\section{Energy of a buried coherent SiGe inclusion}

A region of SiGe is buried coherently in Ge. Its unconstrained lattice parameter differs from that of the matrix, so both regions are strained. In the isotropic model below, the total elastic energy depends on the volume of the region and not on its shape:
\begin{equation}
W=\frac{E f^{2}}{1-\nu}\,V .
\label{eq:result}
\end{equation}
Here $E$ is Young's modulus, $\nu$ is Poisson's ratio, $V$ is the inclusion volume and $f$ is the linear misfit.

\subsection{Premises and conventions}

\begin{itemize}
\item The inclusion occupies a bounded region $\Omega$ of volume $V$ in an infinite matrix. No external load acts.
\item Strains are small and elasticity is linear. Inclusion and matrix are isotropic and have the same moduli, with bulk modulus $\kappa>0$ and shear modulus $\mu>0$.
\item Cut free, the inclusion would have the uniform strain $f\delta_{ij}$ relative to the matrix lattice, $f=(a_{\rm incl}-a_{\rm matrix})/a_{\rm matrix}$. A negative $f$ means a smaller free inclusion.
\item The interface is coherent: the displacement $\mathbf u$, measured from the unstrained matrix lattice, is continuous.
\end{itemize}

Repeated indices are summed. The function $\chi$ equals 1 in $\Omega$ and 0 outside, so $\chi^2=\chi$. Derivatives across the interface are weak derivatives, defined by integration by parts against smooth functions.

The total strain is $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$. Stress comes from the elastic part alone:
\begin{equation}
e_{ij}=\varepsilon_{ij}-f\chi\,\delta_{ij},\qquad
\sigma_{ij}=\lambda e_{kk}\delta_{ij}+2\mu e_{ij}.
\label{eq:hooke}
\end{equation}
The stored energy is
\begin{equation}
W=\frac12\int\left(\lambda e_{kk}^2+2\mu e_{ij}e_{ij}\right)dV ,
\label{eq:energy}
\end{equation}
taken over inclusion and matrix. The moduli are related by
\begin{equation}
\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad
2\mu=\frac{E}{1+\nu},\qquad
\kappa=\lambda+\frac{2\mu}{3}=\frac{E}{3(1-2\nu)}.
\label{eq:moduli}
\end{equation}

\subsection{Finding the displacement}

Try $u_i=\partial_i\varphi$. Then $\varepsilon_{ij}=\partial_i\partial_j\varphi$, and \eqref{eq:hooke} gives
\begin{equation}
\sigma_{ij}=\lambda\nabla^2\varphi\,\delta_{ij}+2\mu\,\partial_i\partial_j\varphi-3\kappa f\chi\,\delta_{ij}.
\label{eq:trial}
\end{equation}
Its divergence is $\partial_i[(\lambda+2\mu)\nabla^2\varphi-3\kappa f\chi]$. This vanishes if
\begin{equation}
\nabla^2\varphi=\beta f\chi,\qquad
\beta=\frac{3\kappa}{\lambda+2\mu}=\frac{1+\nu}{1-\nu}.
\label{eq:poisson}
\end{equation}
This is Poisson's equation, and its solution that decays at infinity is
\begin{equation}
\varphi(\mathbf x)=-\frac{\beta f}{4\pi}\int_\Omega\frac{dV'}{|\mathbf x-\mathbf x'|}.
\label{eq:potential}
\end{equation}
The gradient of the potential of a bounded source density is continuous. Hence $\mathbf u=\nabla\varphi$ satisfies coherency.

\subsection{Showing that this state minimises the energy}

From \eqref{eq:poisson}, $3\kappa f\chi=(\lambda+2\mu)\nabla^2\varphi$. Inserting this in \eqref{eq:trial} gives
\begin{equation}
\sigma_{ij}=2\mu\left(\partial_i\partial_j\varphi-\delta_{ij}\nabla^2\varphi\right).
\label{eq:stress}
\end{equation}
Add to $\mathbf u$ any smooth displacement $\mathbf w$ that vanishes outside a bounded region, and let $\eta_{ij}=\tfrac12(\partial_iw_j+\partial_jw_i)$. The energy becomes
\begin{equation}
W[\mathbf u+\mathbf w]=W[\mathbf u]+\int\sigma_{ij}\,\partial_jw_i\,dV
+\frac12\int\left(\lambda\eta_{kk}^2+2\mu\eta_{ij}\eta_{ij}\right)dV .
\end{equation}
In the linear term, move both derivatives from $\varphi$ to $\mathbf w$:
\begin{equation}
\int\sigma_{ij}\,\partial_jw_i\,dV
=2\mu\int\varphi\left[\nabla^2(\partial_iw_i)-\nabla^2(\partial_iw_i)\right]dV=0 .
\end{equation}
For the quadratic term, write $\eta'_{ij}=\eta_{ij}-\tfrac13\eta_{kk}\delta_{ij}$. Its integrand is then $\kappa\eta_{kk}^2+2\mu\eta'_{ij}\eta'_{ij}\ge0$. So no such $\mathbf w$ lowers the energy, and $\mathbf u$ is the relaxed coherent state.

\subsection{Integrating the squared strain}

The energy contains $\int\partial_i\partial_j\varphi\,\partial_i\partial_j\varphi\,dV$, whose integrand depends on the shape of $\Omega$. The integral does not. To see this, take the Fourier transform, marked by a hat. Equation \eqref{eq:poisson} gives $-k^2\hat\varphi=\beta f\hat\chi$, hence
\begin{equation}
\widehat{\partial_i\partial_j\varphi}=-k_ik_j\hat\varphi=\frac{k_ik_j}{k^2}\,\beta f\hat\chi .
\end{equation}
Since $k_ik_jk_ik_j/k^4=1$, summing the squared magnitudes over $i$ and $j$ leaves $\beta^2f^2|\hat\chi|^2$. Parseval's theorem then gives
\begin{equation}
\int\partial_i\partial_j\varphi\,\partial_i\partial_j\varphi\,dV
=\beta^2f^2\int\chi^2\,dV=\beta^2f^2V .
\label{eq:parseval}
\end{equation}
The direction of $\mathbf k$ has dropped out, and with it the shape.

\subsection{Assembling the energy}

The elastic strain is $e_{ij}=\partial_i\partial_j\varphi-f\chi\delta_{ij}$. Its trace is $e_{kk}=(\beta-3)f\chi$, so
\begin{equation}
\int e_{kk}^2\,dV=(\beta-3)^2f^2V .
\end{equation}
Expanding the other square and using \eqref{eq:poisson} and \eqref{eq:parseval},
\begin{equation}
\int e_{ij}e_{ij}\,dV
=\beta^2f^2V-2f\int\chi\nabla^2\varphi\,dV+3f^2V
=(\beta^2-2\beta+3)f^2V .
\end{equation}
Equation \eqref{eq:energy} becomes
\begin{equation}
W=\frac{f^2V}{2}\left[\lambda(\beta-3)^2+2\mu(\beta^2-2\beta+3)\right].
\label{eq:assembled}
\end{equation}
Now insert
\begin{equation}
\beta-3=-\frac{2(1-2\nu)}{1-\nu},\qquad
\beta^2-2\beta+3=\frac{2-4\nu+6\nu^2}{(1-\nu)^2}
\end{equation}
and the moduli \eqref{eq:moduli}:
\begin{equation}
W=\frac{f^2V}{2}\,
\frac{E\left[4\nu(1-2\nu)+2-4\nu+6\nu^2\right]}{(1+\nu)(1-\nu)^2}
=\frac{f^2V}{2}\,\frac{2E(1-\nu^2)}{(1+\nu)(1-\nu)^2}
=\frac{Ef^2V}{1-\nu}.
\end{equation}
This is \eqref{eq:result}.

\subsection{Comparison with a coherent thin film}

Take a laterally uniform film with the same $E$, $\nu$ and $f$ on an unstrained substrate, with a free top surface normal to $z$. Coherency fixes $e_{xx}=e_{yy}=-f$, and the free surface gives $\sigma_{zz}=0$. Hooke's law $Ee_{xx}=\sigma_{xx}-\nu\sigma_{yy}$ with $\sigma_{xx}=\sigma_{yy}$ yields $\sigma_{xx}=-Ef/(1-\nu)$. The energy per film volume is
\begin{equation}
\frac12\left(\sigma_{xx}e_{xx}+\sigma_{yy}e_{yy}\right)=\frac{Ef^2}{1-\nu},
\end{equation}
the same as the total energy per inclusion volume in \eqref{eq:result}.

\subsection{Where the energy sits: the sphere}

For a sphere of radius $R$, the solution of \eqref{eq:poisson} gives the radial displacement $u_r=\beta fr/3$ inside and $u_r=\beta fR^3/(3r^2)$ outside. The elastic strain inside is $(\beta/3-1)f\delta_{ij}$, so the inclusion itself holds
\begin{equation}
W_{\rm in}=\frac{9\kappa}{2}\left(\frac{\beta}{3}-1\right)^2f^2V
=\frac{2(1-2\nu)}{3(1-\nu)}\,W .
\label{eq:share}
\end{equation}
Outside, the elastic strains are $e_{rr}=-2\beta fR^3/(3r^3)$ and $e_{\theta\theta}=e_{\phi\phi}=\beta fR^3/(3r^3)$. Their trace is zero, and
\begin{equation}
W_{\rm out}=\int_R^\infty \mu\,\frac{6\beta^2f^2R^6}{9r^6}\,4\pi r^2\,dr
=\frac23\,\mu\beta^2f^2V=\frac{1+\nu}{3(1-\nu)}\,W .
\end{equation}
The two parts add up to $W$. In the film model the substrate is unstrained and the film holds all the energy. The energy per misfitting volume is therefore the same in the two cases, while its distribution differs.

The energy inside the sphere is compared with that in the surrounding matrix, each as a share of $W$, as a function of $\nu$; the shares do not depend on $E$, $f$ or $R$. They are equal at $\nu=$ 0.2. Below this value the sphere holds more of the energy, and above it the matrix does.

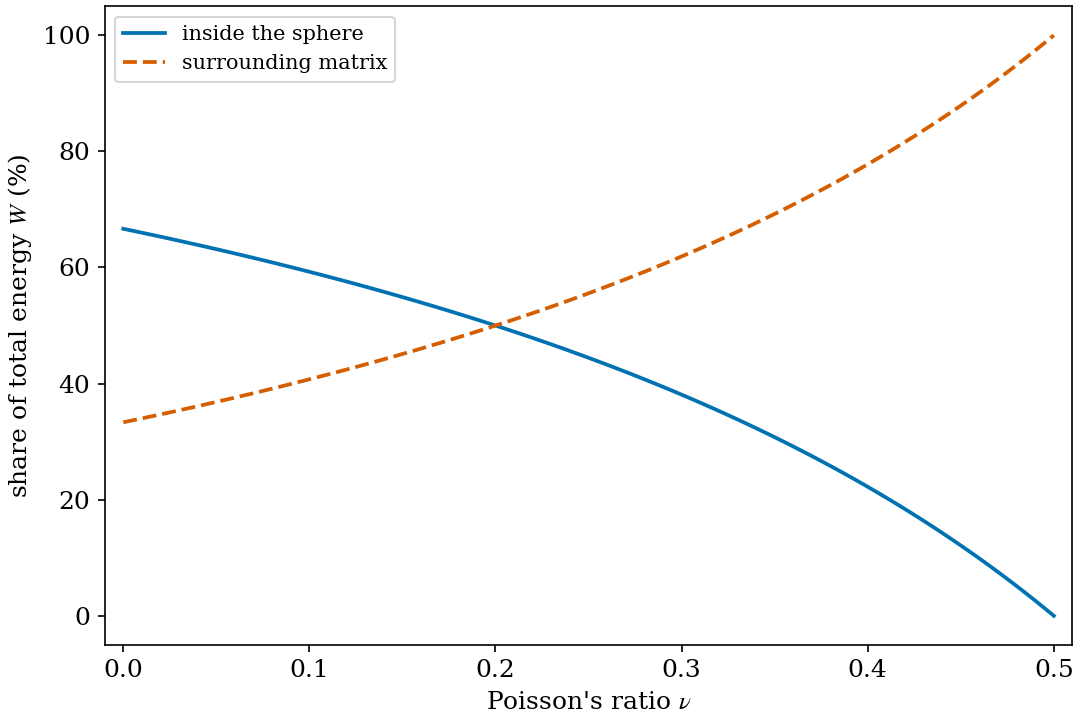

\subsection{Numerical illustration}

Consider a box of $\mathrm{Si}_{0.2}\mathrm{Ge}_{0.8}$ buried in Ge, with edges of 40 nm, 40 nm and 5 nm. The misfit is modelled as $f=-\delta x$, where $x$ is the Si fraction and $\delta=$ 0.04 is an assumed parameter. This gives $f=$ -0.8\,\%.

The moduli of both regions are modelled by those of Ge. The compiled values (Råsander 2015) are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa. The isotropic model takes their Voigt averages,
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},
\end{equation}
which are 75 GPa and 56.4 GPa. Then
\begin{equation}
E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad
\nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}
\end{equation}
give $E=$ 135 GPa, $\nu=$ 0.199 and $E/(1-\nu)=$ 169 GPa.

The energy per inclusion volume is 10.8 MPa. With $V$ the product of the three edges, the total is
\begin{equation}
W=\frac{Ef^2V}{1-\nu}=540\ \mathrm{eV}.
\end{equation}
A sphere of the same volume has a diameter of 24.8 nm and the same total energy in this model. By \eqref{eq:share}, 50.1\,\% of that energy lies inside the sphere and the rest in the surrounding Ge. These energies belong to the isotropic model with the assumed misfit.